# Wedge angle and sheet thinning in a lateral SiGe recess: the error of counting one face

A Si nanosheet held between two receding SiGe layers is etched from above and from below. The first attempt worked here is **wrong**: it takes the loss of one face for the thinning of the whole sheet, and so it passes an inner-spacer recess that fails its thickness budget.

## Model and conventions

Take a cross-section through a periodic stack of Si sheets of thickness $H$ and SiGe layers of thickness $G$. The coordinate $x$ runs along the sheets into the stack, from the original sidewall at $x=0$. The coordinate $z$ runs across a sheet, from its mid-plane, so the original faces of that sheet lie at $z=\pm H/2$. The mouth is the opening that forms at the sidewall when the SiGe recedes.

The model rests on five premises.

1. From time $t=0$ the etchant wets the whole sidewall, including the ends of the Si sheets, and it fills each cavity as the cavity opens.
2. Each SiGe layer recedes with a flat front at the same constant rate $v$. The recess length $R=vt$ is measured from the original sidewall.
3. Each wetted Si surface retreats along its own normal at the constant rate $u=v/S$, whatever its orientation. The selectivity $S$ is greater than 1.
4. The interfaces are abrupt, the sheets do not bend, and nothing varies in the direction perpendicular to the cross-section. The stack is long enough that the recess from the opposite sidewall does not reach the region considered.
5. The sheet is thick enough that its two etched faces do not meet. Equation (10) puts this premise in numbers.

The wedge angle $\theta$ is the angle between one etched Si face and the original Si/SiGe interface. The loss of one face, $d(x)$, is measured along $z$. The remaining thickness is $w(x)$, and the thinning is $H-w(x)$. The tip is the outer end of the Si that remains.

The setting is an inner-spacer recess of $R$ = 8 nm. The other parameters are assumed, so the numerical results belong to this model and not to a particular etchant.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Si sheet thickness | $H$ | 5 nm |
| SiGe layer thickness | $G$ | 10 nm |
| SiGe recess rate | $v$ | 0.2 nm/s |
| Selectivity of SiGe over Si | $S$ | 10 |
| Largest allowed thinning at the tip | $b$ | 1 nm |

With these values the etch lasts 40 s and Si etches at 0.0200 nm/s. The quantities sought are the wedge angle, the thickness at the tip, and whether the thinning stays within the budget $b$.

## The wrong attempt

**This attempt contains one faulty line, and its conclusion is wrong.**

**Step 1. Exposure.** The SiGe front uncovers the interface point $x'$ at time $x'/v$. By time $t$ the etchant has worked outward from that point for a time $t-x'/v$. It has removed the Si within a disc of radius

$$r(x')=u\left(t-\frac{x'}{v}\right)=\frac{R-x'}{S}.$$

**Step 2. Wedge angle.** The radius is proportional to the distance $R-x'$ from the front. The discs therefore share a tangent that passes through the front, and this tangent is the etched face. Its inclination obeys

$$\sin\theta=\frac{r(x')}{R-x'}=\frac1S ,$$

which gives $\theta$ = 5.74°.

**Step 3. Loss of the face.** The largest disc is centred on the original corner at the mouth, so the loss there, normal to the etched face, is $R/S$ = 0.800 nm. Measured along $z$, the face lies at the depth

$$d(x)=(R-x)\tan\theta .$$

**Step 4. Position of the tip.** The end of the sheet is wetted from the start and retreats to $x=e$, with $e=ut=R/S$. The loss of the face at the tip is $d_e=(R-e)\tan\theta$ = 0.724 nm.

**Step 5. Thickness (wrong).** The remaining thickness is taken as the original thickness minus the loss:

$$w_{\mathrm{wrong}}(x)=H-d(x).$$

At the tip this gives 4.28 nm.

**Step 6. Verdict (wrong).** A thinning of 0.724 nm is less than the budget of 1 nm, so the attempt accepts the recess at $S$ = 10.

## The symptom: the stack does not add up

Beyond the SiGe front the stack is intact, with a pitch of $H+G$ = 15 nm. The sheets do not bend, so their mid-planes keep this pitch in the recessed region. At each $x$ between the tip and the front, one sheet thickness plus one cavity height must therefore equal $H+G$.

The cavity has a Si floor and a Si ceiling. The same SiGe front uncovers both at the same moment, and Steps 1 to 3 make no use of whether the Si lies below or above the interface. The floor drops by $d(x)$ and the ceiling rises by $d(x)$, so the cavity height is

$$g(x)=G+2d(x).$$

Adding the thickness from Step 5 gives

$$w_{\mathrm{wrong}}(x)+g(x)=H+G+d(x).$$

At the tip the attempt has a sheet of 4.28 nm and a cavity of 11.4 nm. Their sum, 15.7 nm, does not fit into a pitch of 15 nm. The excess is $d(x)$ in each period, and it vanishes at the front. It thus has the size and the shape of the loss of one face.

A second check locates the missing loss. The attempt puts the upper face at $z=H/2-d$ and gives the sheet a thickness $H-d$. Its lower face must then lie at

$$z=\left(\frac H2-d\right)-(H-d)=-\frac H2 ,$$

which is where that face started. Yet the lower interface at $x=e$ was uncovered 36 s before the end of the etch. By Step 1, the Si within 0.720 nm of that point is gone. The attempt thus keeps silicon that its own first step removes, and it gives a lopsided sheet for a problem that is symmetric about the mid-plane.

## The faulty line

The fault is in Step 5, $w=H-d$. Steps 1 to 4 describe the displacement of one surface. A thickness is the distance between two surfaces:

$$w(x)=z_{\mathrm{upper}}(x)-z_{\mathrm{lower}}(x)=H-d_{\mathrm{upper}}(x)-d_{\mathrm{lower}}(x).$$

Writing $H-d$ sets $d_{\mathrm{lower}}=0$. That is the boundary condition of a sheet whose underside is protected, whereas this sheet has a receding SiGe layer on each side. Step 6 inherits the fault.

## The mended derivation

The mended derivation follows all three wetted surfaces of the sheet: the upper face, the lower face and the end. By Huygens' construction for a front of constant normal speed, a point in the Si is removed at the earliest time at which the etch can reach it from any wetted point.

### Arrival time from one face

Consider a point at position $x$ and at depth $y>0$ below one original face. The etch can reach it by following the SiGe front to $x'$ at speed $v$ and then crossing the Si in a straight line at speed $u$. This takes the time

$$T(x')=\frac{x'}{v}+\frac{\sqrt{(x-x')^2+y^2}}{u}. \tag{1}$$

Because $u<v$, the etching of Si along the interface cannot overtake the SiGe front, so $x'/v$ is the time at which $x'$ is first wetted. The function $T(x')$ is convex, and its stationary point is its minimum. Setting $dT/dx'=0$ gives

$$\frac{x-x'}{\sqrt{(x-x')^2+y^2}}=\frac uv=\frac1S .$$

The left side is the sine of the angle between the path through the Si and the $z$ direction. The fastest path is therefore tilted by the same angle for each point, namely

$$\theta=\arcsin\frac1S,\qquad \tan\theta=\frac{1}{\sqrt{S^2-1}}. \tag{2}$$

The path starts at $x'=x-y\tan\theta$ and has the length $y/\cos\theta$. Insert both into (1) and use $1/v=\sin\theta/u$:

$$T_{\mathrm{face}}=\frac{(x-y\tan\theta)\sin\theta}{u}+\frac{y}{u\cos\theta}=\frac{x\sin\theta+y\cos\theta}{u}. \tag{3}$$

A surface of constant $T_{\mathrm{face}}$ is a plane inclined at $\theta$ to the original interface and moving along its normal at speed $u$. This confirms the wedge angle of Step 2. The angle depends on $S$ and contains neither the time nor the recess length.

### Arrival time from the end

The end of the sheet is wetted at $t=0$, so the etch from that side arrives at

$$T_{\mathrm{end}}=\frac xu. \tag{4}$$

Equation (3) needs a starting point with $x'\ge0$, that is, $x\ge y\tan\theta$. For smaller $x$ the fastest path from the face starts at the corner and takes $\sqrt{x^2+y^2}/u$, which exceeds $T_{\mathrm{end}}$. Expression (3) also exceeds $T_{\mathrm{end}}$ there, because

$$y\cos\theta>x\,\frac{\cos^2\theta}{\sin\theta}\ge x\,(1-\sin\theta).$$

The end wins in that region with either expression, so the smaller of (3) and (4) is the earlier arrival time throughout the sheet.

### Both faces together

A point at height $z$ lies at depth $y=H/2-z$ from the upper face and at depth $y=H/2+z$ from the lower face. It survives at time $t$ if all three arrival times exceed $t$. With $ut=R\sin\theta=R/S$, the three conditions are

$$x>\frac RS,\qquad \frac H2-z>(R-x)\tan\theta,\qquad \frac H2+z>(R-x)\tan\theta. \tag{5}$$

The first condition places the tip at $e=R/S$. The second and third place the faces, for $e\le x\le R$, at

$$z_{\mathrm{upper}}=\frac H2-d(x),\qquad z_{\mathrm{lower}}=-\frac H2+d(x),\qquad d(x)=\frac{R-x}{\sqrt{S^2-1}}. \tag{6}$$

The third condition is the one that the attempt dropped. Subtracting the two positions gives the mended line:

$$\boxed{\,w(x)=H-2d(x)=H-\frac{2(R-x)}{\sqrt{S^2-1}}\,} \tag{7}$$

For $x\ge R$ the sheet keeps its thickness $H$. Each face is inclined at $\theta$, so the two faces enclose the angle $2\theta$. The profile is symmetric about the mid-plane, and $w+g=H+G$ at each $x$ between the tip and the front, which removes both symptoms.

### The loss near the mouth

Three lengths describe the loss of one face near the mouth, and they differ in where and in which direction they are measured.

- The **normal loss** is the perpendicular distance from the original corner to the plane of the etched face. It is $R\sin\theta=R/S$ = 0.800 nm.
- The **loss extrapolated to the original sidewall**, measured along $z$, is $R\tan\theta$ = 0.804 nm. No Si remains at that position, since the tip has retreated.
- The **loss at the tip**, measured along $z$, is $d_e=d(e)$ = 0.724 nm.

The budget refers to the last of these. Putting $x=R/S$ into (6) gives

$$d_e=\frac RS\sqrt{\frac{S-1}{S+1}}=\frac{R\cos\theta}{S+1}. \tag{8}$$

The three lengths are ordered as $d_e<R/S<R\tan\theta$, and their ratios tend to 1 as $S\to\infty$. The thinning and the thickness at the tip are

$$\Delta=2d_e=\frac{2R}{S}\sqrt{\frac{S-1}{S+1}},\qquad w_e=H-\Delta. \tag{9}$$

At large selectivity the thinning therefore approaches $2R/S$. The sheet is thinnest at its tip, so the fifth premise reads

$$2d_e<H. \tag{10}$$

In the setting, $2d_e$ = 1.45 nm and $H$ = 5 nm, so the premise is met.

### Check by the amount of silicon removed

The area removed from the cross-section of one sheet consists of a strip of length $e$ at the end and two triangles, each of base $R-e$ and height $d_e$:

$$A=He+(R-e)^2\tan\theta. \tag{11}$$

The same area follows from the etch law, since a wetted outline of length $P$ removes area at the rate $uP$. The outline consists of the end, of height $H-2d_e$, and two faces, each of length $(R-e)/\cos\theta$. With $R-e=vt\,(1-\sin\theta)$ and $u=v\sin\theta$,

$$uP=uH+2u(R-e)\,\frac{1-\sin\theta}{\cos\theta}=uH+2v^2t\,(1-\sin\theta)^2\tan\theta .$$

Integration from 0 to $t$ gives $He+R^2(1-\sin\theta)^2\tan\theta$, which equals (11). In the setting both routes give 9.21 nm². The thickness of Step 5 leaves out one triangle and gives 6.61 nm².

## Size of the error in the 8 nm recess

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Wedge angle of the upper face | 5.74° | 5.74° |
| Angle enclosed by the two faces | 5.74° | 11.5° |
| Thinning at the tip | 0.724 nm | 1.45 nm |
| Thickness at the tip | 4.28 nm | 3.55 nm |
| Sheet plus cavity at the tip | 15.7 nm | 15 nm |
| Si area removed per sheet end | 6.61 nm² | 9.21 nm² |
| Budget of 1 nm | met | exceeded |

The attempt reports half of the thinning, at each $x$ in the wedge and for each $S$ that satisfies the premises. It overstates the tip thickness by $d_e$ = 0.724 nm, which is 20.4 % of the mended thickness. It finds a margin of 0.276 nm, whereas the sheet exceeds its budget by 0.447 nm.

### Dependence on selectivity

The relative error of the tip thickness is

$$\frac{w_{\mathrm{wrong}}(e)-w_e}{w_e}=\frac{d_e}{H-2d_e}. \tag{12}$$

The next table evaluates (2), (8), (9) and (12) for the same recess and sheet at four assumed selectivities, each of which satisfies (10).

| $S$ | $\theta$ | Wrong thinning (nm) | Mended thinning (nm) | Mended tip thickness (nm) | Thickness overstated by |
|---|---|---|---|---|---|
| 5 | 11.5° | 1.31 | 2.61 | 2.39 | 54.7 % |
| 10 | 5.74° | 0.724 | 1.45 | 3.55 | 20.4 % |
| 20 | 2.87° | 0.380 | 0.761 | 4.24 | 8.98 % |
| 50 | 1.15° | 0.157 | 0.314 | 4.69 | 3.35 % |

Down the table the error in thickness shrinks, while the error in thinning remains a factor of 2.

### The selectivity that the budget demands

From (8),

$$\frac{d\ln d_e}{dS}=\frac{1}{S^2-1}-\frac1S=\frac{1+S-S^2}{S\,(S^2-1)} .$$

The loss at the tip therefore falls with rising selectivity for $S>(1+\sqrt5)/2$, and the following results refer to that range. The lowest acceptable selectivity solves

$$\frac{2R}{S}\sqrt{\frac{S-1}{S+1}}=b, \tag{13}$$

which gives $S$ = 14.96. The attempt solves the same equation without the factor 2 and obtains $S$ = 6.92. The required selectivity is thus 2.16 times the one that the attempt would specify. Between these two values the attempt accepts a process that exceeds the budget, and the assumed $S$ = 10 lies in that interval. A process run at the attempt's limit thins the tip by $2b$.

The thinning at the tip is plotted against the selectivity for $R$ = 8 nm, as the mended result $2d_e$ and as the attempt's $d_e$. The attempt's curve falls to the budget of 1 nm at $S$ = 6.92, but the mended curve reaches it only at $S$ = 14.96. Between the two vertical lines the curves lie on opposite sides of the budget and so give opposite verdicts.

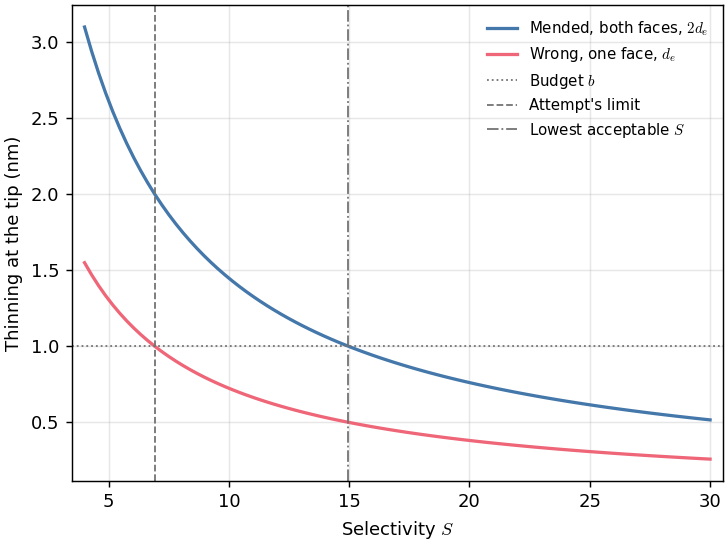

The second form of (8) gives a sufficient condition without solving (13). Since $\cos\theta<1$, the thinning is less than $2R/(S+1)$, and the budget is met when

$$S\ge\frac{2R}{b}-1 .$$

In the setting this bound is 15.00.

If the selectivity is fixed, the budget limits the recess instead. The thinning is proportional to $R$, so the longest acceptable recess is

$$R_{\max}=\frac{b\,(S+1)}{2\cos\theta}.$$

At $S$ = 10 this is 5.53 nm, short of the required 8 nm. The attempt would allow 11.1 nm.

### The same slip in reading a cross-section

Suppose that the selectivity is to be inferred from a thickness profile that obeys (7). The slope of that profile is $dw/dx=2/\sqrt{S^2-1}$, or 0.201 in the setting. A reader who uses Step 5 equates this slope to $1/\sqrt{S_{\mathrm{app}}^2-1}$ and obtains the apparent selectivity

$$S_{\mathrm{app}}=\frac{\sqrt{S^2+3}}{2}. \tag{14}$$

This is 5.07 in the setting, and $S_{\mathrm{app}}/S$ tends to 1/2 at large $S$. The retreat of the tip in the same cross-section involves a single surface and gives $R/e=S$ = 10. The slip thus produces two different selectivities from one profile, although the Si etch is isotropic. Halving the thickness slope before converting it to an angle brings the two into agreement.

## Sheets with unequal neighbours

Let the SiGe layers above and below recede at different constant rates $v_1$ and $v_2$, with the same Si rate $u$ and with $S_i=v_i/u>1$. Equation (3) applies to each face with its own angle $\theta_i=\arcsin(1/S_i)$. The tip still lies at $x=ut$, where face $i$ has lost $(v_it-ut)\tan\theta_i$. As long as the faces do not meet, the thinning at the tip is

$$\Delta=ut\left(\sqrt{\frac{S_1-1}{S_1+1}}+\sqrt{\frac{S_2-1}{S_2+1}}\right). \tag{15}$$

If one face is covered by a film that neither etches nor lifts off, its term is absent and $w=H-d$ is the correct thickness. If both faces border identical SiGe layers, the two terms are equal and (15) reduces to (9): each face takes the wedge angle $\arcsin(1/S)$, and the sheet thins by twice the loss of one face.